Dear colleague,

The rule ``add spike until the mixed isotope ratio is one'' is wrong as a general way to minimise the error of an isotope dilution. In the model of your copper determination that I set out below, it raises the standard deviation of the result by a factor of 1.60. I shall first reach the rule by a faulty argument, marked as wrong, and then find the fault and mend it.

\paragraph{Premises.}
Your sample is the copper collected from a wafer surface into a solution, an unknown number $N_x$ of atoms. To it you add $N_s$ atoms of spike copper. I treat copper as a mixture of the two isotopes $^{63}$Cu and $^{65}$Cu, and I write each ratio as the number of $^{63}$Cu atoms divided by the number of $^{65}$Cu atoms: $R_x$ for the sample, $R_s$ for the spike and $R$ for the mixture. The spike contains 99 atom percent of $^{65}$Cu. For the natural copper of the sample I take an assumed 69 atom percent of $^{63}$Cu, so the numbers in this letter belong to that model composition. It gives $R_x=2.23$ and $R_s=0.0101$.

I take sample and spike to be completely mixed, with no copper from another source and no loss that favours either isotope. The quantities $N_s$, $R_x$ and $R_s$ are known without error, and the two ratios are positive and unequal. The measured $R$ is unbiased and has a relative standard deviation $\varepsilon$ that is the same at every $R$; for the numbers I use an assumed $\varepsilon=0.5$ percent. Errors are propagated to first order in $\varepsilon$.

Of the sample atoms, a fraction $R_x/(1+R_x)$ is $^{63}$Cu and a fraction $1/(1+R_x)$ is $^{65}$Cu, and likewise for the spike. Counting both isotopes in the mixture gives
\begin{equation}
R=\frac{N_xR_x/(1+R_x)+N_sR_s/(1+R_s)}{N_x/(1+R_x)+N_s/(1+R_s)} .
\label{eq:balance}
\end{equation}
This is a weighted mean of $R_x$ and $R_s$ with positive weights, so $R$ lies strictly between them. Solving for the unknown, we have
\begin{equation}
N_x=N_s\,\frac{1+R_x}{1+R_s}\,\frac{R-R_s}{R_x-R} .
\label{eq:amount}
\end{equation}
The dose of spike that produces a chosen $R$, in spike atoms per sample atom, is therefore
\begin{equation}
y=\frac{N_s}{N_x}=\frac{1+R_s}{1+R_x}\,\frac{R_x-R}{R-R_s} .
\label{eq:dose}
\end{equation}
The relative standard deviation of $N_x$ is $M\varepsilon$, where the error magnification $M$ is the magnitude of $\partial\ln N_x/\partial\ln R$. From (\ref{eq:amount}),
\begin{equation}
M=\left|\frac{R}{R-R_s}+\frac{R}{R_x-R}\right|
 =\frac{R\,|R_x-R_s|}{(R-R_s)(R_x-R)} .
\label{eq:M}
\end{equation}
The denominator is positive in the allowed interval, whichever of $R_x$ and $R_s$ is the larger. Multiplying it out gives
\begin{equation}
\frac{1}{M}=\frac{R_x+R_s-R-R_xR_s/R}{|R_x-R_s|} .
\label{eq:recip}
\end{equation}
This function vanishes at both ends of the interval, and its second derivative, $-2R_xR_s/(R^3|R_x-R_s|)$, is negative. Hence $1/M$ has a single maximum, and $M$ has a single minimum. Our task is to locate it.

\paragraph{The wrong attempt.}
The reasoning in this paragraph is faulty, and its three equations are wrong as general statements. Which isotope we put in the numerator is a matter of notation. Exchanging the two turns $R$ into $1/R$, and since $\ln(1/R)=-\ln R$, both have the same relative error. The error in the amount of copper cannot depend on our notation, so we write
\begin{equation}
M(R)=M(1/R) \qquad \mbox{(wrong)} .
\label{eq:wrongsym}
\end{equation}
A minimum at any $R$ other than one would then have a twin at $1/R$. As there is a single minimum, it must lie at
\begin{equation}
R_{\mathrm{opt}}=1 \qquad \mbox{(wrong)} ,
\label{eq:wrongopt}
\end{equation}
whatever the sample and the spike. Putting this into (\ref{eq:M}), we announce the least attainable magnification as
\begin{equation}
M_{\min}=\frac{|R_x-R_s|}{(1-R_s)(R_x-1)}=1.83 \qquad \mbox{(wrong)} .
\label{eq:wrongmin}
\end{equation}
By (\ref{eq:dose}) you would add $y_1=0.388$ spike atoms per sample atom. You would obtain a relative standard deviation of 0.913 percent and believe, wrongly, that no other dose could improve on it.

\paragraph{The symptom.}
Suppose that you split the solution into two equal parts and give one the dose $y_1$ and the other twice that dose. By (\ref{eq:balance}) the second mixture has $R=0.647$, and by (\ref{eq:M}) its magnification is 1.43. This is below the supposed minimum (\ref{eq:wrongmin}). You can confirm it without any derivative by entering in (\ref{eq:amount}) a ratio that is too high by the fraction $\varepsilon$. The amount of copper comes out too high by 0.917 percent for the first mixture and by 0.714 percent for the second. The mixture that departs from the rule gives the better result.

The slope of $M$ shows the same thing. Logarithmic differentiation of (\ref{eq:M}) gives
\begin{equation}
\frac{d\ln M}{d\ln R}=1-\frac{R}{R-R_s}+\frac{R}{R_x-R}
=\frac{R^2-R_xR_s}{(R-R_s)(R_x-R)} .
\label{eq:slope}
\end{equation}
At an interior minimum this must vanish. For your sample and spike it equals 0.806 at $R=1$, so lowering the ratio, which means adding more spike, lowers the error.

A further sign is that (\ref{eq:wrongopt}) contains neither $R_x$ nor $R_s$, although these two fix which mixtures can be made. Imagine a spike with the abundances of yours reversed, rich in $^{63}$Cu. Sample and spike then both have ratios above one, and no mixture of them has $R=1$. If we insist on that ratio, (\ref{eq:dose}) returns $y=-0.388$, a negative amount of spike.

\paragraph{The faulty line.}
The fault is in (\ref{eq:wrongsym}); the two equations after it inherit the error. For your materials it would require $M(2)$ and $M(1/2)$ to be equal, whereas (\ref{eq:M}) gives 9.86 and 1.31. It is true that notation cannot change the error. But exchanging the isotopes inverts all three ratios, and the attempt inverted just the ratio of the mixture. With the arguments written out, the true statement is
\begin{equation}
M(R;R_x,R_s)=M(1/R;\,1/R_x,\,1/R_s) ,
\label{eq:relabel}
\end{equation}
as substitution in (\ref{eq:M}) confirms. This equation describes one mixture in two notations. Equation (\ref{eq:wrongsym}) instead compares two different mixtures of the same sample and spike. When both can be made, (\ref{eq:recip}) gives
\begin{equation}
\frac{1}{M(R)}-\frac{1}{M(1/R)}
=\frac{(1-R_xR_s)\,(1/R-R)}{|R_x-R_s|} .
\label{eq:defect}
\end{equation}
For $R\neq1$ this vanishes precisely when $R_xR_s=1$, that is, when the abundances of the spike are those of the sample reversed. In your case $R_xR_s=0.0225$.

Nor can you rescue the ratio of one by appealing to counting statistics. For this paragraph, replace the constant $\varepsilon$ by the noise of two independent Poisson counts with a fixed expected total $n$. Their means are $nR/(1+R)$ and $n/(1+R)$, and to first order the relative variance of their ratio is the sum of the reciprocals of these means:
\begin{equation}
\varepsilon^2=\frac{(1+R)^2}{nR} , \qquad
\frac{d\ln\varepsilon}{d\ln R}=\frac{R-1}{2(R+1)} .
\label{eq:count}
\end{equation}
The ratio itself is then measured best at $R=1$. The error of the amount, however, is the product $M\varepsilon$. Since $\varepsilon$ is stationary at $R=1$, the logarithmic slope of the product there is still 0.806, and more spike still helps.

\paragraph{The mended derivation.}
I return to constant $\varepsilon$. The symmetry argument can be repaired with two more properties of (\ref{eq:M}): it is unchanged when all three ratios are multiplied by a common positive factor, and it is unchanged when $R_x$ and $R_s$ are interchanged. Multiply the three arguments on the right of (\ref{eq:relabel}) by $R_xR_s$. They become $R_xR_s/R$, $R_s$ and $R_x$. Interchanging the last two restores the original sample and spike, so that
\begin{equation}
M(R)=M(R_xR_s/R) .
\label{eq:mirror}
\end{equation}
This reflection maps the allowed interval onto itself, and the single minimum must lie at its fixed point:
\begin{equation}
R_*=\sqrt{R_xR_s} .
\label{eq:opt}
\end{equation}
The best ratio is the geometric mean of the sample and spike ratios, midway between them on a logarithmic scale. It is also the zero of the slope (\ref{eq:slope}). Because it lies between $R_x$ and $R_s$, it can be reached with a positive dose; for the reversed spike that defeated the wrong rule it is 14.8.

To obtain the least value, complete the square in (\ref{eq:recip}):
\begin{equation}
\frac{1}{M}=\frac{\left(\sqrt{R_x}-\sqrt{R_s}\right)^2}{|R_x-R_s|}
-\frac{(R-R_*)^2}{R\,|R_x-R_s|} .
\label{eq:square}
\end{equation}
The subtracted term is zero at $R_*$ and positive elsewhere, which proves the optimum without the symmetry argument. Factorising $R_x-R_s$ as a difference of squares then gives
\begin{equation}
M_*=\frac{\sqrt{R_x}+\sqrt{R_s}}{\left|\sqrt{R_x}-\sqrt{R_s}\right|} .
\label{eq:min}
\end{equation}

At the bench you choose a dose, so let me express the result in those terms. Put $q=(R_x-R)/(R-R_s)$, which by (\ref{eq:dose}) is proportional to $y$. At the optimum $q=\sqrt{R_x/R_s}$, and the best dose is
\begin{equation}
y_*=\frac{1+R_s}{1+R_x}\sqrt{\frac{R_x}{R_s}} .
\label{eq:bestdose}
\end{equation}
For a general dose, $R=(R_x+qR_s)/(1+q)$, and (\ref{eq:M}) becomes $M=(1+q)(R_x+qR_s)/(q\,|R_x-R_s|)$. With $k=y/y_*$ we have $q=k\sqrt{R_x/R_s}$, and therefore
\begin{equation}
M=\frac{R_x+R_s+\sqrt{R_xR_s}\,(k+1/k)}{|R_x-R_s|} .
\label{eq:k}
\end{equation}
Too much spike by a given factor thus costs the same as too little by that factor.

\paragraph{The size of the error.}
For the model copper and your $^{65}$Cu spike, the two plans compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Ratio of one & Geometric mean \\
\hline
Mixed ratio $R$ & 1 & 0.150 \\
Spike atoms per sample atom, $y$ & 0.388 & 4.65 \\
Magnification $M$ & 1.83 & 1.14 \\
Relative standard deviation of $N_x$, percent & 0.913 & 0.572 \\
\hline
\end{tabular}
\end{center}

The wrong rule aims at a ratio that is too high by a factor of 6.67, and it uses too little spike by a factor of 12.0. Equation (\ref{eq:amount}) holds for either mixture, so to first order the slip leaves your result unbiased; what you lose is precision. The standard deviation is 1.60 times the least one. Since the variance of a mean falls inversely with the number of independent readings, you would need 2.55 times as many readings of the ratio to make up the loss.

Compared with the supposed minimum of 1.83, the magnification (\ref{eq:k}) is lower over a wide range of doses, as the plot shows for $R_x=2.23$, $R_s=0.0101$ and constant $\varepsilon$. On the logarithmic dose axis the curve is symmetric about $y_*=4.65$, where it has a broad minimum of 1.14. The dose $y_1=0.388$ that gives a ratio of one lies on the flank, where the error is still falling as spike is added.

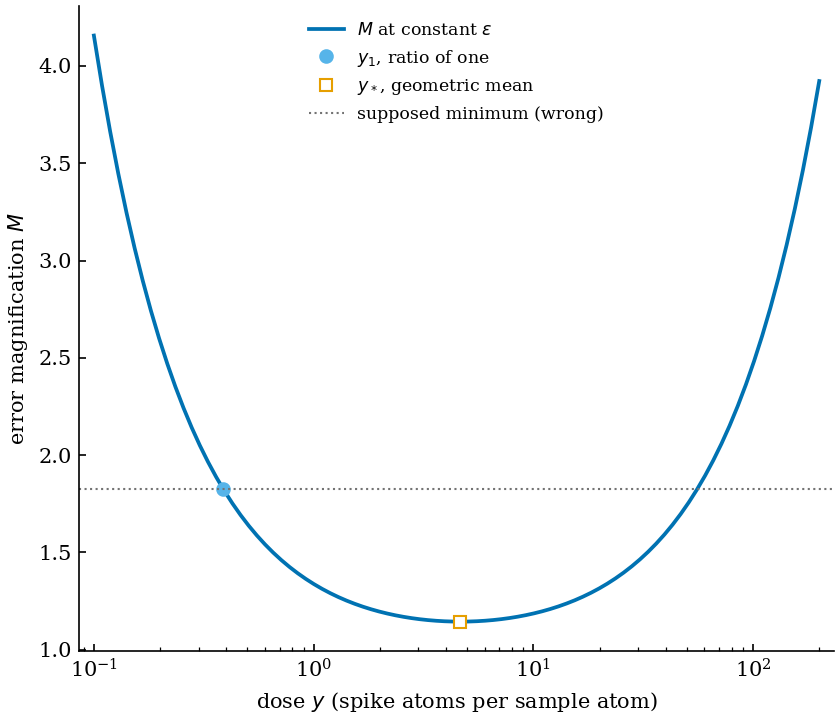

The dose has to be chosen from an estimate of $N_x$, and the wrong rule is also the more sensitive to an estimate that is too low. If the wafer carries three times the copper you expected, $k$ falls to a third of its planned value. By (\ref{eq:k}) the magnification then rises from 1.83 to 3.44 if you aimed at a ratio of one, but from 1.14 to 1.23 if you aimed at the geometric mean. The same equation shows that every dose strictly between $y_1=0.388$ and $y_*^2/y_1=55.7$ does better than the ratio of one. Under the premises above, you should add 4.65 picomoles of spike copper for each picomole of copper that you expect from the wafer, aiming at a $^{63}$Cu/$^{65}$Cu ratio of 0.150.